# Weak-collision factor for the low-pressure decomposition of arsine in hydrogen

## Statement

Let arsine, dilute in a carrier gas M at temperature $T$, dissociate above a threshold energy $E_0$. Its low-pressure rate coefficient $k_0$ is defined by

$$-\frac{d[\mathrm{AsH_3}]}{dt}=k_0[\mathrm M][\mathrm{AsH_3}].$$

If downward energy steps are exponentially distributed with mean $a$, then under the premises below

$$k_0=\beta_c\,k_0^{\rm sc},\qquad \beta_c=\left(\frac{a}{a+F_Ek_BT}\right)^2,$$

$$F_E=\frac{1}{\rho(E_0)k_BT}\int_{E_0}^{\infty}\rho(E)\,e^{-(E-E_0)/k_BT}\,dE .$$

Here $\rho(E)$ is the density of states of the molecule and $k_0^{\rm sc}$ is the strong-collision coefficient, for which each collision restores the Boltzmann distribution. The mean $a$ is taken over downward collisions, not over all collisions.

## Premises

1. The internal energy $E$ is the one variable that describes the state of a molecule. Collisions with M occur with an energy-independent rate coefficient $Z$.
2. Low pressure: a molecule raised above $E_0$ dissociates before its next collision. The population density $g(E)$ that takes part in collisions is therefore zero above $E_0$.
3. The Boltzmann density is $f(E)=\rho(E)e^{-E/k_BT}/Q$, with $Q$ the partition function. Collisions obey detailed balance with respect to $f$.
4. With $x=E-E_0$, the density $f$ is represented by
$$f(x)=A\,e^{-x/\varepsilon},\qquad A=f(E_0),$$
where $\varepsilon$ is chosen so that the integral of $f$ above threshold is preserved.
5. The energies below threshold are represented by the half-line $x<0$. Far below threshold the population is thermal: $g/f\to1$ as $x\to-\infty$. The total population is normalised as that of the physical Boltzmann distribution.

Premise 4 fixes $\varepsilon$. The exponential has the integral $A\varepsilon$ above threshold, so

$$\varepsilon=\frac{1}{f(E_0)}\int_{E_0}^{\infty}f(E)\,dE=F_Ek_BT .$$

If $\rho\propto e^{sE}$ with $sk_BT<1$, the representation is an identity and $F_E=1/(1-sk_BT)$. A constant density of states gives $F_E=1$.

## Proof

### 1. The collision kernel

Let $P(x,x')$ be the probability density for a transition from $x'$ to $x$. The exponential-down model sets

$$P(x,x')=\frac1N e^{-(x'-x)/a},\qquad x<x'.$$

Detailed balance, $P(x,x')f(x')=P(x',x)f(x)$, then fixes the upward steps:

$$P(x,x')=\frac1N e^{-(x-x')/u},\quad x>x',\qquad \frac1u=\frac1a+\frac1\varepsilon,\qquad u=\frac{a\varepsilon}{a+\varepsilon}.$$

Integration over all final energies must give one. The downward part contributes $a/N$ and the upward part $u/N$, so $N=a+u$.

The mean energy change over all collisions is

$$\langle\Delta E\rangle=\frac{u^2-a^2}{a+u}=u-a=-\frac{a^2}{a+\varepsilon}.$$

This differs from $-a$, which is the mean change over downward collisions.

### 2. The steady master equation

Below threshold, gain by collisions balances loss by collisions. Since $g=0$ for $x>0$,

$$N g(x)=D(x)+U(x),\qquad x<0,$$

$$D(x)=\int_x^0e^{-(x'-x)/a}g(x')\,dx',\qquad U(x)=\int_{-\infty}^x e^{-(x-x')/u}g(x')\,dx'.$$

$D$ collects arrivals from above and $U$ arrivals from below. Differentiation gives

$$D'=\frac Da-g,\qquad U'=-\frac Uu+g .$$

Inserting $g=(D+U)/N$ and using $N=a+u$ yields

$$\frac{d}{dx}\begin{pmatrix}D\\U\end{pmatrix}=\frac1{a+u}\begin{pmatrix}u/a&-1\\1&-a/u\end{pmatrix}\begin{pmatrix}D\\U\end{pmatrix}.$$

The matrix, including its prefactor, has determinant zero and trace $1/a-1/u=-1/\varepsilon$. Its eigenvalues are therefore $0$ and $-1/\varepsilon$, with eigenvectors $(a,u)$ and $(u,a)$. The general solution is a sum of these two modes. Each mode gives $g=(D+U)/N$ equal to its own exponential, namely a constant and $e^{-x/\varepsilon}$.

The condition $g/f\to1$ far below threshold sets the amplitude of the second mode to $A$. Writing the amplitude of the constant mode as $-Ac$,

$$D=A\left(u e^{-x/\varepsilon}-ca\right),\qquad U=A\left(a e^{-x/\varepsilon}-cu\right).$$

The definition of $D$ requires $D(0)=0$. Hence

$$c=\frac ua=\frac{\varepsilon}{a+\varepsilon},\qquad \frac{g(x)}{f(x)}=1-\frac{\varepsilon}{a+\varepsilon}\,e^{x/\varepsilon}.$$

This also solves the original integral equation. The condition $D(0)=0$ recovers the integral for $D$. For $U$, a solution of the differential equation could differ from the integral by a multiple of $e^{-x/u}$. Both $e^{x/u}U$ and the corresponding expression formed with the integral vanish as $x\to-\infty$, so that multiple is zero.

### 3. The rate through the threshold

Dissociation is fed by collisions that start below $x=0$ and end above it:

$$\frac{k_0}{Z}=\int_0^\infty dx\int_{-\infty}^0dx'\,\frac{e^{-(x-x')/u}}{N}\,g(x')=\frac{u\,U(0)}{a+u}.$$

With $U(0)=A(a-u^2/a)=A(a-u)(a+u)/a$,

$$\frac{k_0}{Z}=A\,\frac{u(a-u)}{a}.$$

Substitution of $u=a\varepsilon/(a+\varepsilon)$ and $a-u=a^2/(a+\varepsilon)$ gives

$$\frac{k_0}{Z}=A\varepsilon\left(\frac{a}{a+\varepsilon}\right)^2 .$$

### 4. Comparison with strong collisions

In the strong-collision case the energy after each collision is drawn from $f$, whatever the energy before it. The probability that a collision leads above threshold is the integral of $f$ there, so

$$k_0^{\rm sc}=Z\int_{E_0}^{\infty}f(E)\,dE=ZA\varepsilon .$$

Division, with $\varepsilon=F_Ek_BT$, gives the stated $\beta_c$. $\blacksquare$

## Consequences

At threshold the population ratio is $g/f=a/(a+\varepsilon)=\sqrt{\beta_c}$. The upward flux computed from the depleted population, relative to the strong-collision flux, is the square of this ratio.

For two carriers at the same temperature, $A$ and $\varepsilon$ are properties of arsine and are common to both. The carrier-gas effect is therefore

$$\frac{k_{0,1}}{k_{0,2}}=\frac{Z_1}{Z_2}\left[\frac{a_1\,(a_2+F_Ek_BT)}{a_2\,(a_1+F_Ek_BT)}\right]^2 .$$

## Numerical illustration: model arsine in hydrogen

Take $T=$ 900 K, an assumed threshold $E_0=$ 3.0 eV and an assumed mean downward step in hydrogen $a=$ 25 meV. Arsine is modelled as a nonlinear four-atom molecule with $3\cdot4-6=6$ classical harmonic vibrations. Its energy above the potential minimum is $E+E_z$, with an assumed zero-point energy $E_z=$ 0.5 eV.

Six coordinates and six momenta each scale as the square root of this energy. The enclosed phase-space volume therefore scales as its sixth power, and $\rho(E)\propto(E+E_z)^5$. With $\theta=k_BT/(E_0+E_z)$ and $y=(E-E_0)/k_BT$,

$$F_E=\int_0^\infty(1+\theta y)^5e^{-y}\,dy
=1+5\theta\bigl(1+4\theta(1+3\theta(1+2\theta(1+\theta)))\bigr),$$

by binomial expansion and $\int_0^\infty y^ne^{-y}dy=n!$. Premise 4 then replaces this power-law model by the exponential with the same $F_E$.

The steps are:

- Thermal energy: $k_BT=$ 77.6 meV.
- Density-of-states factor: $\theta=$ 0.0222 and $F_E=$ 1.12.
- Decay energy of the Boltzmann density: $\varepsilon=F_Ek_BT=$ 87.0 meV.
- Population ratio at threshold: $\sqrt{\beta_c}=$ 0.223.
- Weak-collision factor: $\beta_c=$ 0.0499.

Setting $F_E=1$ with the same $a$ would give 0.0594, a larger value. For this model of arsine in hydrogen, the low-pressure coefficient is $k_0=\beta_ck_0^{\rm sc}$ with $\beta_c=$ 0.0499.

Step 4 of the proof, the comparison with strong collisions, gives the factor $\beta_c$ plotted here against the mean downward step $a$, with $T=$ 900 K, $E_0=$ 3.0 eV and $E_z=$ 0.5 eV held fixed. The full result follows $(a/\varepsilon)^2$ for small steps and approaches 1 for large ones. The two limits meet at $a=\varepsilon=$ 87.0 meV, where the full result is only 1/4.

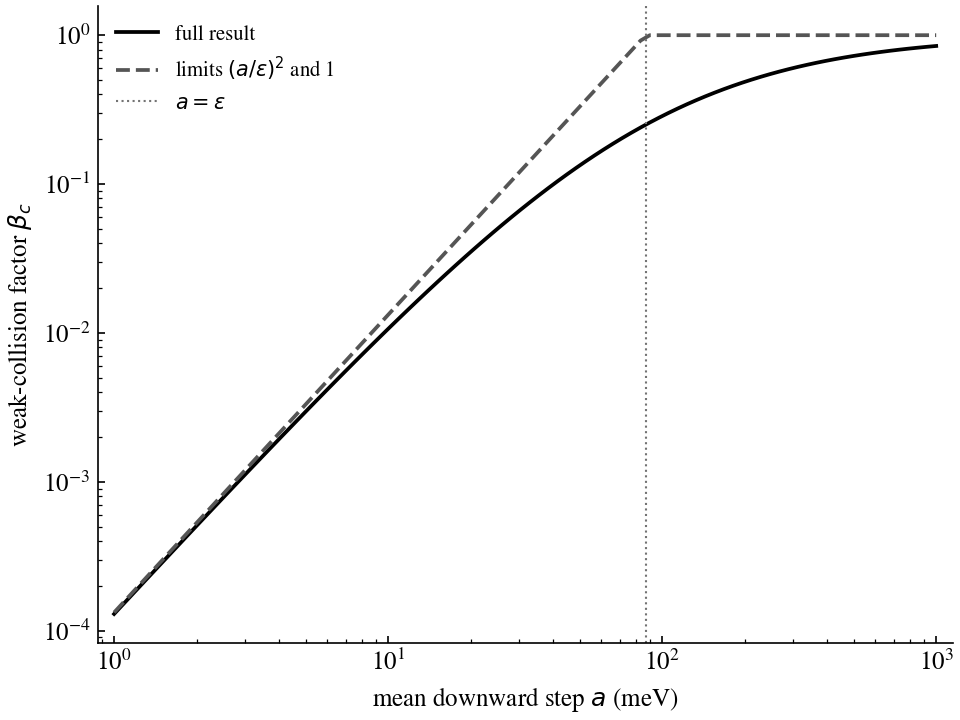

